\section*{Problem}

A model gate oxide on SiC, 50 nm thick, is stressed at constant field and temperature until all $n=20$ test capacitors have broken down. The lifetimes are independent and follow the Weibull law
\begin{equation}
F(t)=1-\exp\left[-(t/\eta)^{b}\right].
\label{eq:weibull}
\end{equation}
The assumed results of the maximum-likelihood fit are $\hat b=10$ and $\hat\eta=2000$ s; all numbers below belong to this model. The product has $R=10000$ times the oxide area of a test capacitor and sees the same field and temperature. It fails when the first of its $R$ independent capacitor-sized parts fails.

Estimate the time $t_p$ by which a fraction $p=1$ ppm of the products has failed, and give two-sided large-sample limits at the confidence level $C=0.99$.

\paragraph{Conventions.} A hat marks a maximum-likelihood estimate, and times inside logarithms are in seconds. Euler's constant is $\gamma=0.5772$. The normal quantile $z=2.576$ solves $\operatorname{erf}(z/\sqrt2)=C$. We abbreviate
\begin{equation}
w=\ln[-\ln(1-p)],\qquad W=w-\ln R,\qquad V=1+\frac{6}{\pi^2}(W-1+\gamma)^2 .
\label{eq:defs}
\end{equation}
Here $w=-13.82$, $W=-23.03$ and $V=335.3$.

\section*{A wrong attempt}

\textbf{The following attempt is wrong, and so is its answer.}

The estimated percentile of the product is
\begin{equation}
\hat t_p=\hat\eta\,e^{W/\hat b}=200\ \mathrm{s}.
\label{eq:try1}
\end{equation}
The large-sample standard error of its logarithm is
\begin{equation}
\hat s=\frac{1}{\hat b}\sqrt{\frac{V}{n}}=0.409.
\label{eq:try2}
\end{equation}
Since $dt=t\,d\ln t$, the standard error of the percentile itself is, to first order,
\begin{equation}
\hat t_p\,\hat s=81.9\ \mathrm{s}.
\label{eq:try3}
\end{equation}
The attempt now lays off $z$ of these standard errors on either side of the estimate:
\begin{equation}
t_\pm^{\mathrm{sym}}=\hat t_p\,(1\pm z\hat s)\qquad\text{(wrong)}.
\label{eq:try4}
\end{equation}
Its wrong answer is that $t_p$ lies between $-10.9$ s and $411$ s.

\section*{The symptom}

The lower limit is a negative lifetime. The percentile $\eta e^{W/b}$ is positive for every $\eta>0$ and $b>0$, so no Weibull law has a percentile at that limit. With the abbreviation $a=z\hat s$, which here equals $1.05$, the lower limit is negative whenever $a>1$, that is, for
\begin{equation}
n<\frac{z^2V}{\hat b^{2}}=22.2.
\label{eq:ncrit}
\end{equation}

A larger sample removes the negative sign, but a second check still exposes the recipe. Limits on $1/t_p$ are limits on $t_p$, so the two must convert into each other. The logarithm of $1/\hat t_p$ has the same standard error $\hat s$, and the recipe gives the limits $(1\pm a)/\hat t_p$. The upper one converts into the lower lifetime limit $\hat t_p/(1+a)=97.3$ s, in place of $-10.9$ s. The discrepancy,
\begin{equation}
\frac{\hat t_p}{1+a}-\hat t_p(1-a)=\hat t_p\,\frac{a^2}{1+a},
\label{eq:recip}
\end{equation}
is positive for every $a>0$: the same data and the same recipe give two different answers.

\section*{The faulty line}

The fault is in Eq.~\eqref{eq:try4}. Equations~\eqref{eq:try1} and \eqref{eq:try2} are derived below, and Eq.~\eqref{eq:try3} holds as a first-order statement. A shift $x$ in $\ln t$ multiplies $t$ by $e^x$. Equation~\eqref{eq:try4} replaces this factor by its tangent $1+x$ all the way out to $x=\pm a$, which requires $a\ll1$.

The steep slope does not secure that condition. The factor $1/(\hat b\sqrt n)$ is $0.0224$, but the extrapolation to small $p$ and large area multiplies it by $\sqrt V=18.3$, and the confidence level multiplies it by $z$. The product $a$ exceeds one.

\section*{The mended derivation}

\paragraph{1. Percentile of the product.} The product survives if all $R$ parts survive, so by Eq.~\eqref{eq:weibull} its survival probability is $\exp[-R(t/\eta)^b]$. Set this equal to $1-p$ and take logarithms twice. With $u=\ln\eta$ and $\sigma=1/b$,
\begin{equation}
y_p\equiv\ln t_p=u+\sigma(w-\ln R)=u+\sigma W .
\label{eq:yp}
\end{equation}
The area ratio thus replaces $w$ by $w-\ln R$. Inserting the estimates gives Eq.~\eqref{eq:try1}.

\paragraph{2. Information in one lifetime.} Put $y=\ln t$ and $\xi=(y-u)/\sigma$. For a test capacitor $\xi$ has the density $\exp(\xi-e^\xi)$, and one observation contributes the log-likelihood
\begin{equation}
\ell=-\ln\sigma+\xi-e^{\xi}.
\label{eq:ell}
\end{equation}
Its second derivatives are
\begin{equation}
\begin{aligned}
-\sigma^2\,\partial_u^2\ell&=e^\xi,\\
-\sigma^2\,\partial_u\partial_\sigma\ell&=e^\xi-1+\xi e^\xi,\\
-\sigma^2\,\partial_\sigma^2\ell&=2\xi(e^\xi-1)-1+\xi^2e^\xi .
\end{aligned}
\label{eq:second}
\end{equation}
The averages follow from $\langle e^{k\xi}\rangle=\Gamma(1+k)$ and its derivatives at $k=0$ and $k=1$:
\begin{equation}
\langle e^\xi\rangle=1,\quad \langle\xi\rangle=-\gamma,\quad \langle\xi e^\xi\rangle=1-\gamma,\quad \langle\xi^2e^\xi\rangle=\frac{\pi^2}{6}-1+(1-\gamma)^2 .
\label{eq:moments}
\end{equation}
The Fisher information per observation, in the order $(u,\sigma)$, is therefore
\begin{equation}
J=\frac{1}{\sigma^2}
\begin{pmatrix}1&1-\gamma\\ 1-\gamma&\pi^2/6+(1-\gamma)^2\end{pmatrix},
\qquad \det J=\frac{\pi^2}{6\sigma^4}.
\label{eq:info}
\end{equation}

\paragraph{3. Variance of the logarithm.} The observations are independent and uncensored, the density is smooth with a support independent of the parameters, and $J$ is finite and nonsingular. By the large-sample theorem for maximum likelihood, $(\hat u,\hat\sigma)$ is asymptotically normal about $(u,\sigma)$ with covariance
\begin{equation}
\frac{J^{-1}}{n}=\frac{6\sigma^2}{\pi^2n}
\begin{pmatrix}\pi^2/6+(1-\gamma)^2&-(1-\gamma)\\ -(1-\gamma)&1\end{pmatrix}.
\label{eq:cov}
\end{equation}
Equation~\eqref{eq:yp} is linear in $u$ and $\sigma$, with coefficients $(1,W)$, so no further expansion is needed. The asymptotic variance of $\hat y_p$ is
\begin{equation}
\begin{aligned}
s^2&=\frac{6\sigma^2}{\pi^2n}\left[\frac{\pi^2}{6}+(1-\gamma)^2-2W(1-\gamma)+W^2\right]\\
&=\frac{1}{nb^2}\left[1+\frac{6}{\pi^2}(w-\ln R-1+\gamma)^2\right].
\end{aligned}
\label{eq:var}
\end{equation}
Replacing $b$ by $\hat b$ gives Eq.~\eqref{eq:try2}.

\paragraph{4. Why the limits are set in $\ln t$.} Write the observations as $y_i=u+\sigma\xi_i$, and let $\hat u_0$ and $\hat\sigma_0$ be the estimates that the standardised values $\xi_i$ would give. By Eq.~\eqref{eq:ell}, shifting and rescaling the data and the trial parameters together changes the log-likelihood by a constant. Hence $\hat u=u+\sigma\hat u_0$ and $\hat\sigma=\sigma\hat\sigma_0$, and
\begin{equation}
Q\equiv\frac{\hat y_p-y_p}{\hat s}=\frac{\hat u_0+W(\hat\sigma_0-1)}{\hat\sigma_0\sqrt{V/n}} .
\label{eq:pivot}
\end{equation}
The distribution of $Q$ contains neither $\eta$ nor $b$, at any $n\ge2$. The event $|Q|\le z$ therefore has one and the same probability for all Weibull laws. The symmetric limits \eqref{eq:try4} instead enclose $t_p$ when $|e^{-Q\hat s}-1|\le z\hat s$. This condition contains the unknown slope, through $\hat s=\hat\sigma_0\sqrt{V/n}/b$.

\paragraph{5. The limits.} As $n\to\infty$, $\hat s/s$ tends to one in probability, so by Slutsky's theorem $Q$ becomes standard normal and the probability of $|Q|\le z$ tends to $C$. We take this normal limit as the large-sample premise. The inequality reads $\hat y_p-a\le y_p\le\hat y_p+a$, and exponentiation preserves its order:
\begin{equation}
t_\pm=\hat t_p\,e^{\pm a},\qquad a=\frac{z}{\hat b}\sqrt{\frac{V}{n}} .
\label{eq:right}
\end{equation}
Both limits are positive, and their reciprocals $e^{\mp a}/\hat t_p$ are the limits that the same rule gives for $1/t_p$. Both symptoms are gone. The factor is $e^a=2.87$, and the large-sample answer is
\begin{equation}
\hat t_p=200\ \mathrm{s},\qquad 69.7\ \mathrm{s}\le t_p\le 574\ \mathrm{s}.
\label{eq:answer}
\end{equation}

\section*{The size of the error}

We measure the error as the distance from the large-sample limits \eqref{eq:right}:
\begin{equation}
t_\pm-t_\pm^{\mathrm{sym}}=\hat t_p\left(e^{\pm a}-1\mp a\right)=\hat t_p\left(\frac{a^2}{2}\pm\frac{a^3}{6}+\dots\right).
\label{eq:error}
\end{equation}
Since $e^x>1+x$ for $x\ne0$, the attempt puts both limits below those of Eq.~\eqref{eq:right}. For the model oxide the lower limit is displaced by $80.6$ s, which is $40$\% of the estimate and carries it past zero. The upper limit is displaced by $163$ s, or $28$\% of $t_+$.

The table repeats the comparison for larger samples with the same fitted values and the same $p$, $R$ and $C$. Times are in seconds.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$n$ & $a$ & $t_-^{\mathrm{sym}}$ & $t_-$ & $t_+^{\mathrm{sym}}$ & $t_+$\\
\hline
20 & $1.05$ & $-10.9$ & $69.7$ & $411$ & $574$\\
50 & $0.667$ & $66.6$ & $103$ & $333$ & $390$\\
200 & $0.333$ & $133$ & $143$ & $267$ & $279$\\
800 & $0.167$ & $167$ & $169$ & $233$ & $236$\\
\hline
\end{tabular}
\end{center}

By Eq.~\eqref{eq:error} the displacement falls as $1/n$ for large $n$, while the width of the interval falls as $1/\sqrt n$. The two prescriptions therefore merge for $a\ll1$, which means $n\gg z^2V/\hat b^2=22.2$. The sample of 20 capacitors does not meet this condition.

The lower symmetric limit drops through zero as $n$ falls below 22.2, where $a=1$, while $t_-$ stays positive. The figure shows both pairs of limits against $n$, with $\hat b=10$, $\hat t_p=200$ s and the same $p$, $R$ and $C$ throughout. Each symmetric limit lies below its counterpart from Eq.~\eqref{eq:right}, and as $n$ grows the two prescriptions merge faster than the interval closes on $\hat t_p$.

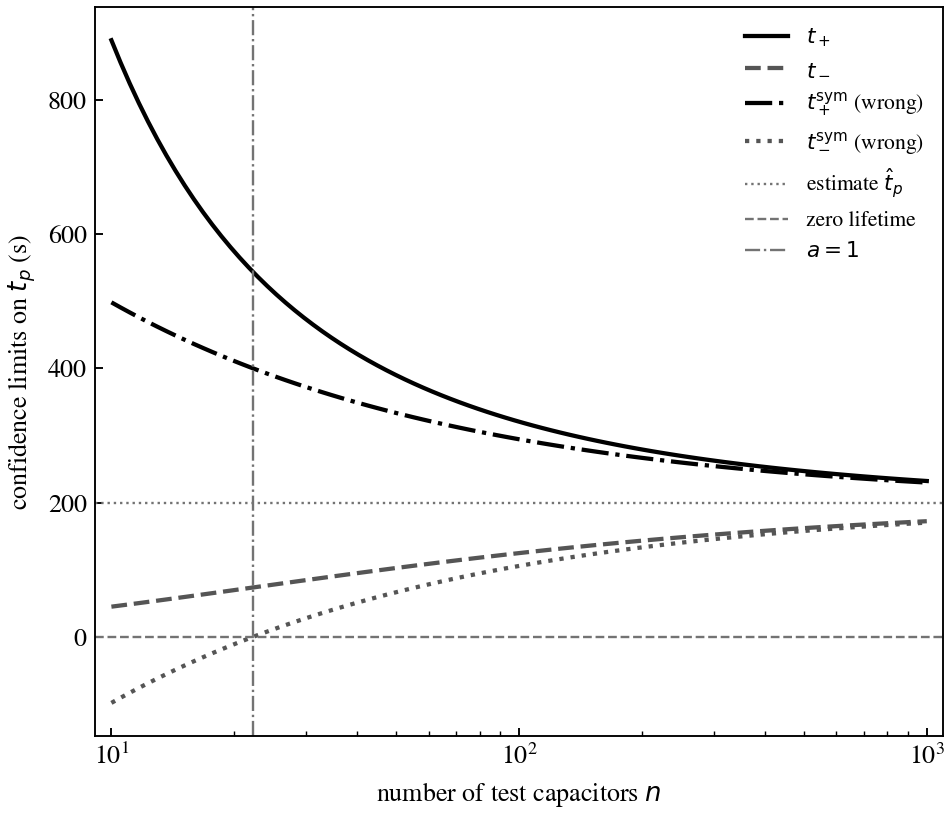

